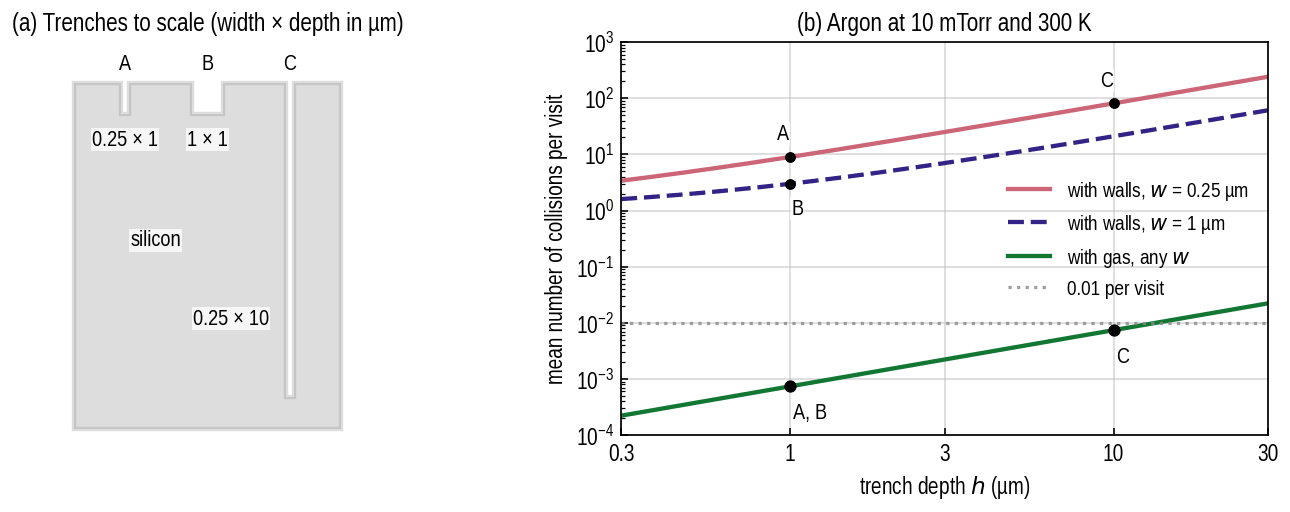

Programs that simulate how a trench is etched commonly let neutral particles fly straight from wall to wall, with no gas collisions inside the feature. This saves a great deal of computing, but someone has to decide when it is allowed. The green line in panel (b) helps with that decision, and it also covers pressures other than the one plotted.

The line gives the mean number of gas collisions $N$ that an argon atom makes between entering a trench and leaving it. The model is an equilibrium gas of hard spheres, with walls at the gas temperature that re-emit every atom diffusely. Trenches A and B share one green point although their widths differ fourfold: a narrower trench forces more bounces, but the flights between them are shorter. The mean path per visit is $4h$ for depth $h$, so $N=4h/\lambda$, where $\lambda$ is the mean free path.

At fixed temperature, $\lambda$ is inversely proportional to the pressure $p$. Only the product $ph$ therefore matters, and the depth axis can double as a pressure axis. Suppose you accept 0.01 gas collisions per visit, the dotted line. Read the depth $h^*$ at which the green line crosses it. The highest pressure for a trench of depth $h$ is then

$$p_{\max}=10\ \text{mTorr}\times\frac{h^*}{h}.$$

For A and B this comes out somewhat above 0.1 Torr. For C it lies only a little above the plotted pressure. A trench 3 µm deep at 100 mTorr has the same $ph$ as one 30 µm deep at 10 mTorr, so its count is found at the right-hand end of the green line: about 0.02, over the limit.

What happens on going over depends on what the simulation is for. At C, the salmon curve lies about four decades above the green one, so walls still govern the motion, and a count slightly over 0.01 marks a chosen tolerance, not a new kind of transport.

If the floor is what you care about, though, the average visit is too lenient a test. It includes the many atoms that turn back near the mouth. In trench C, fewer than one visitor in ten touches the floor, and simulated trajectories give those that do about 0.054 gas collisions per visit. Holding them to 0.01 would require

$$p\approx10\ \text{mTorr}\times\frac{0.01}{0.054}\approx1.9\ \text{mTorr}.$$

So trench C passes at 10 mTorr when all visitors are counted, and fails by a factor of about five for the atoms that reach the bottom.